\section*{At what thiol conversion does a thiol--alkene bonding adhesive gel?}

I model the two-component adhesive between a device wafer and its temporary carrier as a mixture of a trifunctional thiol and a difunctional alkene. Each thiol group can add once to one alkene group, and no other reaction occurs. The mixture contains 0.8 thiol groups per alkene group.

How does the thiol conversion at the gel point follow from the two functionalities and this ratio? Does a treatment with rate equations give the same threshold as counting branches? And on which side of the gel point is the layer at thiol conversions of 0.7 and 0.85?

\section*{Answer}

Call the thiol groups A and the alkene groups B. Let every A monomer carry $f$ groups and every B monomer $g$ groups, with $f,g\ge 2$ and $(f-1)(g-1)>1$. The initial group concentrations are $A_0$ and $B_0$, and $r=A_0/B_0$. The conversions $p_A$ and $p_B$ are the reacted fractions of each kind of group. Every bond consumes one A and one B, so $A_0p_A=B_0p_B$ and
\begin{equation}
p_B=r\,p_A .
\label{eq:stoich}
\end{equation}
For loop-free step growth the gel point lies at
\begin{equation}
p_A^{*}=\frac{1}{\sqrt{r\,(f-1)(g-1)}},\qquad p_A^{*}\le 1,\quad r\,p_A^{*}\le 1 .
\label{eq:gel}
\end{equation}
The two inequalities say that neither group can react beyond completion. Together they require
\begin{equation}
\frac{1}{(f-1)(g-1)}\le r\le (f-1)(g-1).
\label{eq:window}
\end{equation}
At either end of this window the threshold coincides with complete conversion of the minority group.

For your adhesive $f=3$ and $g=2$, so $p_A^{*}=1/\sqrt{2r}$ and the window is $1/2\le r\le 2$. Your ratio gives $p_A^{*}=0.791$, with an alkene conversion of 0.632 at that moment. The layer is therefore below the gel point at a thiol conversion of 0.7 and above it at 0.85.

The ratio $r$ runs across the whole window in the figure, with $f=3$ and $g=2$ held fixed. The thiol conversion at the gel point falls as $r$ rises, and it meets the highest possible conversion, set by the minority group, at both ends of the window. Your two conversions, marked at $r=0.8$, lie on opposite sides of the gel-point curve.

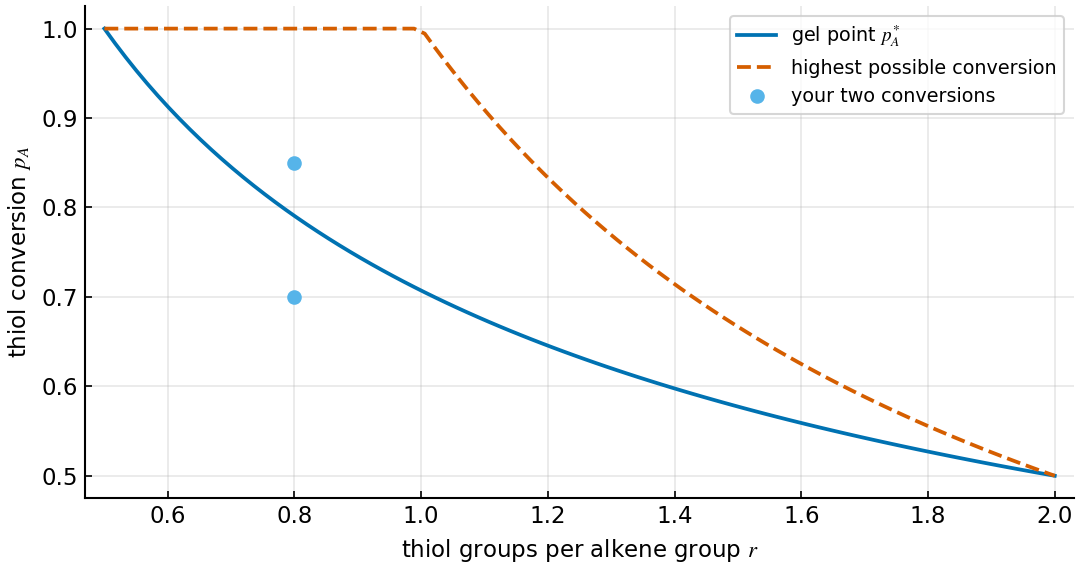

\subsection*{Route 1: does a branch end?}

Take the reacted mixture at fixed conversions as a random tree. Each A group has reacted with probability $p_A$ and each B group with probability $p_B$, independently of the others. Here the gel point is the threshold above which a branch has a non-zero probability of continuing forever.

Stand on a monomer and look outward through one of its A groups. Let $F_A$ be the probability that the branch seen there is finite, and define $F_B$ in the same way for a B group. The A group is either unreacted, which ends the branch, or bonded to a B monomer. That monomer has $g-1$ further groups, and all of their branches must be finite. The same reasoning applies to a B group, so
\begin{equation}
F_A=1-p_A+p_AF_B^{\,g-1},\qquad
F_B=1-p_B+p_BF_A^{\,f-1}.
\label{eq:ext}
\end{equation}
Eliminating $F_B$ gives the fixed-point equation $F_A=\Phi(F_A)$ with
\begin{equation}
\Phi(x)=1-p_A+p_A\left[1-p_B+p_Bx^{f-1}\right]^{g-1}.
\label{eq:phi}
\end{equation}

The value $x=1$ is always a solution, because $\Phi(1)=1$. To see which solution is the probability, set $x_0=0$ and $x_{n+1}=\Phi(x_n)$. Then $x_n$ is the probability that the branch has ended within $n$ double steps, each from an A group through a B monomer to the A groups beyond. Since $\Phi$ increases on $[0,1]$, the sequence rises to the smallest non-negative fixed point. That fixed point is $F_A$.

It remains to find when a fixed point below 1 exists. For non-zero conversions, $\Phi$ is a polynomial with non-negative coefficients. Its term of degree $(f-1)(g-1)\ge 2$ has a positive coefficient, so $\Phi$ is strictly convex on $[0,1]$. Its slope at the upper end is
\begin{equation}
\Phi'(1)=(f-1)(g-1)\,p_Ap_B .
\label{eq:slope}
\end{equation}
There are two cases.
\begin{itemize}
\item If $\Phi'(1)\le 1$, the curve lies above its tangent at 1, so for $0\le x<1$ we have $\Phi(x)>1-\Phi'(1)(1-x)\ge x$. No fixed point lies below 1, and $F_A=1$: every branch ends with probability 1.
\item If $\Phi'(1)>1$, then $\Phi(x)<x$ just below $x=1$, while $\Phi(0)\ge 0$. By continuity a fixed point lies in $[0,1)$, and $F_A<1$: infinite branches have non-zero probability.
\end{itemize}
The threshold is therefore $(f-1)(g-1)p_Ap_B=1$. Inserting $p_B=rp_A$ gives $r(f-1)(g-1)p_A^2=1$, whose positive root is equation~(\ref{eq:gel}).

For $f=3$ and $g=2$ the fixed points can be written down. With $q=p_Ap_B$,
\begin{equation}
\Phi(x)=1-q+q\,x^2,\qquad x=1\quad\text{or}\quad x=\frac{1-q}{q}.
\label{eq:roots}
\end{equation}
The second root falls below 1 when $q>1/2$, in agreement with the general threshold. At your higher thiol conversion, 0.85, it gives $F_A=0.730$. A thiol monomer belongs to a finite molecule if all three of its branches are finite, so the fraction of thiol monomers in the infinite network is $1-F_A^3=0.611$.

\subsection*{Route 2: when does the mean molecule diverge?}

Now follow the reaction in time, starting from separate monomers. Let a molecule have $a$ unreacted A groups, $b$ unreacted B groups and $s$ monomer units, and let $c$ be the concentration of its species. A molecule 1 that supplies an A group and a molecule 2 that supplies a B group combine at the rate $k\,a_1b_2c_1c_2$. The merged molecule has $a_1+a_2-1$ free A groups, $b_1+b_2-1$ free B groups and $s_1+s_2$ units. Here the gel point is the conversion at which the mean size of the molecule containing a randomly chosen monomer unit diverges.

Define the sums over all species
\begin{equation}
\begin{aligned}
A&=\sum ac, & B&=\sum bc, & S&=\sum s^2c,\\
U&=\sum a(a-1)c, & V&=\sum b(b-1)c, & Y&=\sum abc,\\
P&=\sum asc, & Q&=\sum bsc. & &
\end{aligned}
\label{eq:moments}
\end{equation}
One merger changes the contributions to these sums by
\begin{equation}
\begin{aligned}
\delta U&=2(a_1-1)(a_2-1),\qquad \delta V=2(b_1-1)(b_2-1),\\
\delta Y&=(a_1-1)(b_2-1)+a_2b_1-b_1-a_2,\\
\delta P&=(a_1-1)s_2+(a_2-1)s_1,\\
\delta Q&=(b_1-1)s_2+(b_2-1)s_1,\qquad \delta S=2s_1s_2 .
\end{aligned}
\label{eq:changes}
\end{equation}
Weighting each change with $k\,a_1b_2c_1c_2$ and summing over ordered pairs gives
\begin{equation}
\begin{aligned}
\dot A&=\dot B=-kAB, & \dot S&=2kPQ,\\
\dot U&=2k(Y-B)U, & \dot V&=2k(Y-A)V,\\
\dot P&=k[UQ+(Y-B)P], & \dot Q&=k[VP+(Y-A)Q],\\
\dot Y&=k[UV+Y^2-(A+B)Y]. & &
\end{aligned}
\label{eq:rates}
\end{equation}

The loss terms disappear after the scaling $U=uA^2$, $V=vB^2$, $Y=yAB$, $P=\varphi A$ and $Q=\psi B$. Use the concentration of bonds formed, $\xi=A_0p_A$, in place of time. Since $d\xi=kAB\,dt$, the equations become, with a prime for $d/d\xi$,
\begin{equation}
\begin{aligned}
u'&=2uy, & v'&=2vy, & y'&=y^2+uv,\\
\varphi'&=y\varphi+u\psi, & \psi'&=y\psi+v\varphi, & S'&=2\varphi\psi .
\end{aligned}
\label{eq:scaled}
\end{equation}
The monomer concentrations are $A_0/f$ and $B_0/g$, so the initial values are
\begin{equation}
u_0=\frac{f-1}{A_0},\quad v_0=\frac{g-1}{B_0},\quad y_0=0,\quad \varphi_0=\psi_0=1 .
\label{eq:init}
\end{equation}

Let $w=\sqrt{uv}$. Then $w'=2wy$ and $y'=y^2+w^2$, and the sum and difference decouple:
\begin{equation}
(y\pm w)'=(y\pm w)^2,\qquad
y\pm w=\frac{\pm w_0}{1\mp w_0\xi},\qquad w_0=\sqrt{u_0v_0}.
\label{eq:riccati}
\end{equation}
The ratio $u/v$ stays constant because $u$ and $v$ have the same logarithmic derivative. Hence, with $\Delta=1-u_0v_0\xi^2$,
\begin{equation}
u=\frac{u_0}{\Delta},\qquad v=\frac{v_0}{\Delta},\qquad y=\frac{u_0v_0\xi}{\Delta}.
\label{eq:uvy}
\end{equation}
The combinations $\varphi/\sqrt{u_0}\pm\psi/\sqrt{v_0}$ have logarithmic derivatives $y\pm w$, so they vary as $1/(1\mp w_0\xi)$. Fitting the initial values gives
\begin{equation}
\varphi=\frac{1+u_0\xi}{\Delta},\qquad \psi=\frac{1+v_0\xi}{\Delta}.
\label{eq:phipsi}
\end{equation}
Integrating $S'=2\varphi\psi$ from $S(0)=N_0=A_0/f+B_0/g$ yields
\begin{equation}
S=N_0+\frac{\xi\,[\,2+(u_0+v_0)\xi\,]}{1-u_0v_0\xi^2}.
\label{eq:S}
\end{equation}

The total number of monomer units per volume remains $N_0$, so the required mean size is $X=S/N_0$. With $u_0\xi=(f-1)p_A$ and $v_0\xi=(g-1)rp_A$,
\begin{equation}
X=1+\frac{p_A\,[\,2+(f-1)p_A+(g-1)rp_A\,]}
{\left(\dfrac1f+\dfrac1{gr}\right)\left[1-r(f-1)(g-1)p_A^2\right]} .
\label{eq:X}
\end{equation}
The numerator is positive, and $X$ is finite until the last bracket reaches zero. This happens at $r(f-1)(g-1)p_A^2=1$, which is equation~(\ref{eq:gel}) again.

The weight-average molar mass diverges at the same point. If the two monomer masses lie between $m_1$ and $m_2$, with $0<m_1\le m_2$, a molecule of $s$ units has a mass between $m_1s$ and $m_2s$. The weight average then lies between $(m_1^2/m_2)X$ and $(m_2^2/m_1)X$.

At your lower thiol conversion, 0.7, equation~(\ref{eq:X}) gives $X=14.4$ monomer units.

\subsection*{What each route assumes}

Both routes assume fixed functionalities, reaction of A with B alone, at most one bond per group, and no loops in finite molecules. They differ in the following premises.

\textbf{Route 1} assumes a statistical structure at given conversions. Groups of one kind have equal and independent probabilities of having reacted, including groups on the same monomer. Separate branches never meet again, which permits the powers $F_B^{g-1}$ and $F_A^{f-1}$. No rate law enters. The value for the network fraction at a thiol conversion of 0.85 uses these same premises beyond the gel point.

\textbf{Route 2} assumes a rate law. Every A--B pair on different molecules has the same coefficient $k$, whatever the sizes of the molecules, and the mixture is uniform and large enough for average concentrations to determine the rates. The reaction starts from unbonded monomers. The coefficient may change with time, for instance during a temperature ramp, because $\xi$ replaces time and removes $k$. Independent bonding probabilities are not a premise here. The solution is used from zero conversion up to the divergence of $X$.

The first route finds the threshold from the survival of a branch, the second from the growth of a mean. Under their respective premises, both give $p_A^{*}=[r(f-1)(g-1)]^{-1/2}$.